# How thick can a tensile GaAs layer on Si(001) be before a crack can run along it?

**Question.** I grow GaAs on Si(001) at 650 °C and cool to 20 °C. My layer is 3.0 µm thick and ends up in tension. For cracks that cut the layer and then run along it, I have the energy release rate $G = Z\sigma^2h/E'$ with $Z=$ 1.98, "obtained by averaging an edge crack over its depth", and a critical thickness of about $\gamma E'/\sigma^2$. Why does an average over depth describe a crack that runs sideways? Where does the number come from? And what does the formula give for my cooling step?

---

**Answer.** A long channel crack leaves behind it a wake with the cross-section of a plane-strain edge crack. Each unit of advance releases the energy of making that edge crack from zero depth to full depth, and this is the depth average. The number follows from the area opened by an edge crack in a half-space, which can be expressed through a single definite integral.

## Premises and conventions

- Film and substrate are linear elastic, isotropic and elastically matched, with Young's modulus $E$ and Poisson ratio $\nu$. I write $E'=E/(1-\nu^2)$.
- The substrate is a half-space. The film has thickness $h$ and, before cracking, a uniform equibiaxial tension $\sigma>0$. The prestress in the substrate is zero.
- $y$ is the depth below the free surface, $x$ is normal to the crack plane, and $z$ is the direction of channelling. Tension is positive.
- The crack is isolated and straight, and its depth $a$ does not exceed $h$.
- Each of the two new faces costs an energy $\gamma$ per area. $G$ is counted per area of crack plane, so advance requires $G\ge 2\gamma$.

## 1. Why the depth average appears

Let the front of a channel of depth $h$ advance by $dl$ without changing its shape. The fields around the front are shifted with it. The net change is that a slice of length $dl$ far ahead, uncracked, has been replaced by a slice of length $dl$ far behind, fully cracked.

Far behind the front nothing depends on $z$, so the change of displacement caused by the crack is a plane-strain field. Let $W(a)$ be the energy released, per unit length in $z$, when a plane-strain crack of depth $a$ is made. The advance releases $W(h)\,dl$ and creates a crack plane of area $h\,dl$. Hence

$$G=\frac{W(h)}{h}.$$

The energy release rate of the edge crack, as it deepens, is $G_{\rm edge}(a)=dW/da$. With $W(0)=0$,

$$G=\frac1h\int_0^h G_{\rm edge}(a)\,da .$$

The shape of the moving front has dropped out.

## 2. Released energy from the crack opening

Let $\delta(y)$ be the final opening of the crack. Relax the traction on the faces proportionally, from $\sigma$ to zero. When it is $(1-\lambda)\sigma$, linearity makes the opening $\lambda\delta$. The energy given up by the body is

$$W(a)=\int_0^1(1-\lambda)\,d\lambda\int_0^a\sigma\,\delta\,dy=\frac{\sigma}{2}\int_0^a\delta(y)\,dy .$$

So we need the opening of an edge crack whose faces are relieved of a uniform tension $\sigma$. Since $a\le h$, the unstressed substrate does not enter this load.

## 3. The integral equation for the opening

Build the opening from edge dislocations. One dislocation at depth $t$ opens the plane $x=0$ by a constant $b$ between the surface and $y=t$. With $r_{1}^2=x^2+(y-t)^2$ and $r_2^2=x^2+(y+t)^2$, its Airy function is

$$\Phi=\frac{E'b}{4\pi}\left[(y-t)\ln\frac{r_1}{r_2}-\frac{2ty(y+t)}{r_2^2}\right].$$

This is the required field for three reasons.

1. The part with $\ln r_1$ is the classical edge dislocation in an infinite body. Its sign gives tension just below the end of the opened slit.
2. The other parts are a linear function of $y$ times harmonic functions, so they are biharmonic. They are regular for $y>0$ and add no displacement jump.
3. At $y=0$ both $\Phi$ and $\partial\Phi/\partial y$ vanish for all $x$. Therefore $\sigma_{yy}=\partial_x^2\Phi$ and $\sigma_{xy}=-\partial_x\partial_y\Phi$ vanish there, and the surface is free.

On the crack plane, $\sigma_{xx}=\partial_y^2\Phi$ becomes

$$\sigma_{xx}(0,y)=\frac{E'b}{4\pi}\left[\frac1{y-t}-\frac1{y+t}-\frac{2t}{(y+t)^2}+\frac{4t^2}{(y+t)^3}\right].$$

Now distribute dislocations with density $-\delta'(t)$, and scale by the crack depth:

$$s=\frac ya,\qquad \tau=\frac ta,\qquad -\delta'(t)=\frac{4\sigma}{E'}\psi(\tau).$$

The stress from the dislocations must cancel $\sigma$ on the faces. With

$$\kappa(u)=\frac1{u-1}-\frac1{u+1}-\frac2{(u+1)^2}+\frac4{(u+1)^3},$$

this condition reads, as a principal value,

$$\frac1\pi\int_0^1\psi(\tau)\,\kappa\!\left(\frac s\tau\right)\frac{d\tau}\tau=-1,\qquad 0<s<1 .$$

No length or modulus is left in it. Integration by parts, with $\delta(a)=0$, gives $\int_0^a\delta\,dy=\int_0^a t\,[-\delta'(t)]\,dt$, and so

$$W(a)=Z\,\frac{\sigma^2a^2}{E'},\qquad Z=2\int_0^1\tau\,\psi(\tau)\,d\tau .$$

What remains is one moment of $\psi$.

## 4. Solving for the moment

Take $\psi$ bounded at the mouth and with the inverse-square-root singularity of a linear elastic crack tip at $\tau=1$. Define

$$\Psi(p)=\int_0^1\tau^p\psi(\tau)\,d\tau ,\qquad Z=2\Psi(1).$$

**Transform.** For $s>1$ the left side of the integral equation is an unknown stress ratio $T(s)$. Multiply the equation by $s^p$ and integrate over all $s>0$:

$$L(p)\Psi(p)=-\frac1{p+1}+T_-(p),\qquad T_-(p)=\int_1^\infty s^pT(s)\,ds,$$

where $L(p)=\frac1\pi\int_0^\infty u^p\kappa(u)\,du$. For $-1<{\rm Re}\,p<0$ the four terms of $\kappa$ are standard beta integrals. In order, they contribute to $L$

$$-\cot\pi p,\qquad \frac1{\sin\pi p},\qquad -\frac{2p}{\sin\pi p},\qquad \frac{2p(1-p)}{\sin\pi p}.$$

Their sum is

$$L(p)=\frac{2\left[\sin^2(\pi p/2)-p^2\right]}{\sin\pi p}=\tan\frac{\pi p}2\;A(p),\qquad A(p)=1-\frac{p^2}{\sin^2(\pi p/2)} .$$

Because $\kappa$ vanishes linearly at $u=0$ and falls as $u^{-3}$ at large $u$, this holds for $|{\rm Re}\,p|<2$. For the same reason $T$ falls as $s^{-3}$. Thus $\Psi$ is analytic for ${\rm Re}\,p>-1$ and $T_-$ for ${\rm Re}\,p<2$. The imaginary axis belongs to both regions.

**Factorise.** On the axis, $p=i\xi$ and

$$A(i\xi)=1-\frac{\xi^2}{\sinh^2(\pi\xi/2)} .$$

Since $\sinh(\pi\xi/2)>\xi$ for $\xi>0$, this is positive. It is also even and tends to 1 exponentially. Cauchy's formula therefore splits it as $A(p)=A_+(p)A_+(-p)$ on the axis, where for ${\rm Re}\,p>0$

$$\ln A_+(p)=\frac1\pi\int_0^\infty\frac{p\,\ln A(i\xi)}{p^2+\xi^2}\,d\xi .$$

$A_+$ is analytic and free of zeros in the right half-plane, continuous up to the axis, and tends to 1 at infinity. The reflection formula of the gamma function splits the tangent:

$$\tan\frac{\pi p}2=\frac p2\,\frac{\Gamma(\frac{1+p}2)\,\Gamma(\frac{1-p}2)}{\Gamma(1+\frac p2)\,\Gamma(1-\frac p2)} .$$

Together,

$$L(p)=\frac p2N(p)N(-p),\qquad N(p)=A_+(p)\,\frac{\Gamma(\frac{1+p}2)}{\Gamma(1+\frac p2)} .$$

**Separate.** Divide the transformed equation by $N(-p)$ and add $1/[(p+1)N(1)]$ to both sides:

$$\frac p2N(p)\Psi(p)+\frac1{(p+1)N(1)}=\frac{T_-(p)}{N(-p)}-\frac1{p+1}\left[\frac1{N(-p)}-\frac1{N(1)}\right].$$

The left side is analytic in the right half-plane. The right side is analytic in the left half-plane, because the bracket vanishes at $p=-1$. They agree on the axis, so together they form one entire function.

At large $|p|$ in their respective half-planes, the tip singularity makes $\Psi$ and $T_-$ fall as $|p|^{-1/2}$, and Stirling's formula gives $N(p)\sim(p/2)^{-1/2}$. The entire function is bounded. By Liouville's theorem it is a constant $c$.

At $p=0$, $\Psi$ and $N$ are finite, so the first term on the left vanishes and $c=1/N(1)$. Solving for $\Psi$,

$$\Psi(p)=\frac{2}{(p+1)\,N(1)\,N(p)} .$$

**Evaluate.** At $p=1$, $\Psi(1)=1/N(1)^2$. With $\Gamma(1)=1$ and $\Gamma(3/2)=\sqrt\pi/2$, we have $N(1)=2A_+(1)/\sqrt\pi$. Hence

$$Z=\frac2{N(1)^2}=\frac\pi2f^2,$$

$$f=\frac1{A_+(1)}=\exp\left\{-\frac1\pi\int_0^\infty\frac{d\xi}{1+\xi^2}\,\ln\left[1-\frac{\xi^2}{\sinh^2(\pi\xi/2)}\right]\right\}.$$

The integral gives $f=$ 1.1215 and $Z=$ 1.976.

## 5. The link with the stress intensity factor

The same $f$ is the factor in the edge-crack formula $K=f\sigma\sqrt{\pi a}$. Near the tip, write $\psi\simeq k/\sqrt{2(1-\tau)}$. At large $p$ this gives $\Psi\simeq k\sqrt{\pi/(2p)}$. The solution above gives $\Psi\simeq\sqrt{2/p}\,/N(1)$. Equating them yields

$$k=\frac{2}{\sqrt\pi\,N(1)}=f .$$

The Cauchy term of $\kappa$ turns this density into a stress $\sigma f\sqrt{a/[2(y-a)]}$ just ahead of the tip. Comparison with $K/\sqrt{2\pi(y-a)}$ gives the stated $K$.

Irwin's relation in plane strain, $G_{\rm edge}=K^2/E'$, then reads

$$G_{\rm edge}(a)=\pi f^2\frac{\sigma^2a}{E'}=2Z\,\frac{\sigma^2a}{E'},$$

which equals $dW/da$ from section 3. The opening and the tip stress thus give the same energy. Averaging this linear function from 0 to $h$ halves its final value:

$$G=Z\,\frac{\sigma^2h}{E'},\qquad Z=\text{1.98} .$$

## 6. The critical thickness

Setting $G=2\gamma$ gives

$$h_c=\frac{2\gamma E'}{Z\sigma^2}.$$

The prefactor $2/Z$ is 1.012, which is why $\gamma E'/\sigma^2$ is a serviceable short form.

Could a shallower channel run in a film thinner than $h_c$? At depth $a\le h$ it gains $W(a)/a=Z\sigma^2a/E'$ per area. This grows with $a$, so full depth is the most favourable case. For $h<h_c$ no steady channel within the film can pay for its faces.

Two further consequences follow from $G_{\rm edge}=2Z\sigma^2a/E'$:

- **A long scratch can deepen before it can lengthen.** Deepening requires $G_{\rm edge}\ge2\gamma$, which is $a\ge h_c/2$. In a film with $h_c/2<h<h_c$, a sufficiently deep long scratch can cut through to the interface, but it cannot channel steadily beyond its ends.
- **The substrate must stop the crack.** At the interface the lower edge of the wake has $G_{\rm edge}(h)=2G$. If straight extension into the substrate costs $\Gamma_s$ per area of crack plane, the premise $a\le h$ requires $\Gamma_s\ge2G$. At $h=h_c$ this means $\Gamma_s\ge4\gamma$.

## 7. Your cooling step

Take the film to be stress-free at 650 °C, so that the stress comes from cooling alone. The thick substrate sets the in-plane length. With constant expansion coefficients $\alpha_f$ and $\alpha_s$, cooling by $\Delta T$ leaves the elastic film strain and stress

$$\varepsilon=(\alpha_f-\alpha_s)\Delta T,\qquad \sigma=\frac{E\varepsilon}{1-\nu}.$$

The second relation is Hooke's law for equal in-plane strains and a free surface. Inserting it into $h_c$ gives

$$h_c=\frac{2\gamma}{Z}\,\frac{1-\nu}{1+\nu}\,\frac1{E\varepsilon^2}.$$

For silicon I use the compiled expansion coefficient 2.6 ppm/K (Kaye and Laby Online, NPL, at 293 K), held constant over the whole range. The other parameters are assumed values of a model GaAs-on-Si pair:

| Assumed parameter | Value |
|---|---|
| film expansion coefficient $\alpha_f$ | 6 ppm/K |
| common Young's modulus $E$ | 100 GPa |
| common Poisson ratio $\nu$ | 0.25 |
| film surface energy $\gamma$ | 1 J/m² |

The calculation then runs as follows.

1. The temperature drop is $\Delta T=$ 630 K, and the strain is 0.214 %.
2. The plane-strain modulus is $E'=$ 107 GPa, and the film tension is $\sigma=$ 286 MPa.
3. The critical thickness is $h_c=$ **1.32 µm**.

The 3.0 µm layer is thicker than this. At the end of cooling its channel-crack energy release rate is $G=$ 4.53 J/m², against a cost $2\gamma=$ 2 J/m². The premise that the crack stops at the interface then requires $\Gamma_s$ to be at least 9.07 J/m².

The temperature at which channelling first becomes possible follows from $G\propto(\Delta T)^2$ at fixed thickness:

$$\Delta T_c=\Delta T\sqrt{\frac{h_c}{h}} .$$

This gives a drop of 418 K, so the model layer reaches the threshold at 232 °C on the way down. These are results for the assumed parameters. For another film, insert its $\gamma$, $E$, $\nu$ and $\alpha_f$ in the same three steps, provided the elastic-matching premise is kept.

The critical thickness $h_c$ at each temperature on the way down is compared with the layer's fixed thickness of 3.0 µm, for growth at 650 °C and with the expansion coefficients, $E$, $\nu$ and $\gamma$ held at the values above. As the layer cools, $h_c$ falls and meets the layer thickness at 232 °C. Below that temperature the layer is thicker than $h_c$, and channelling is energetically possible.

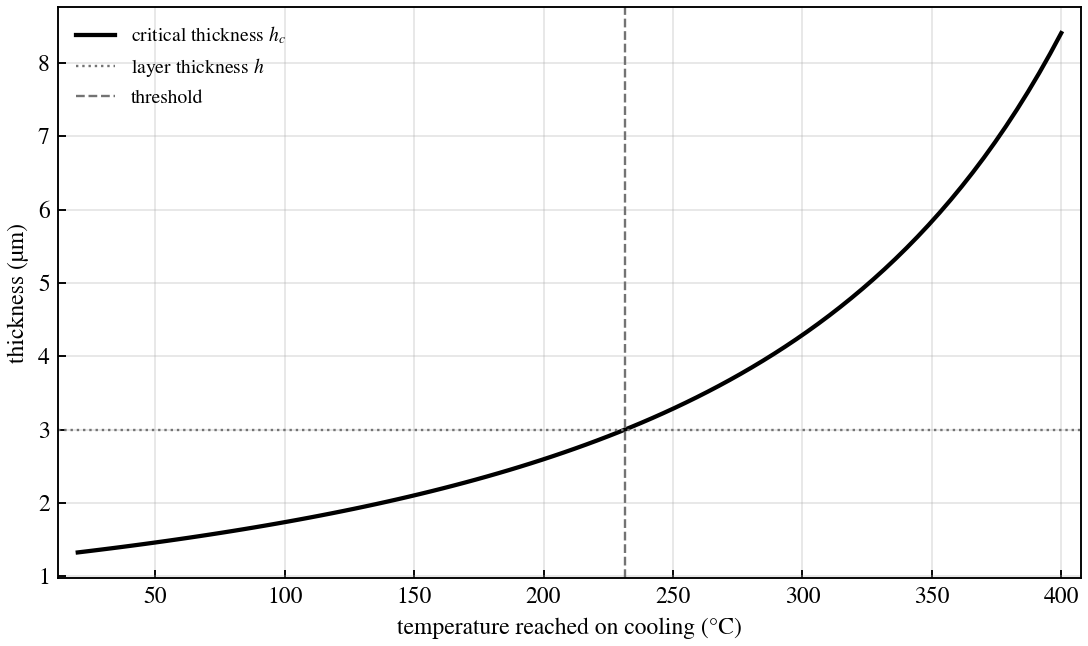

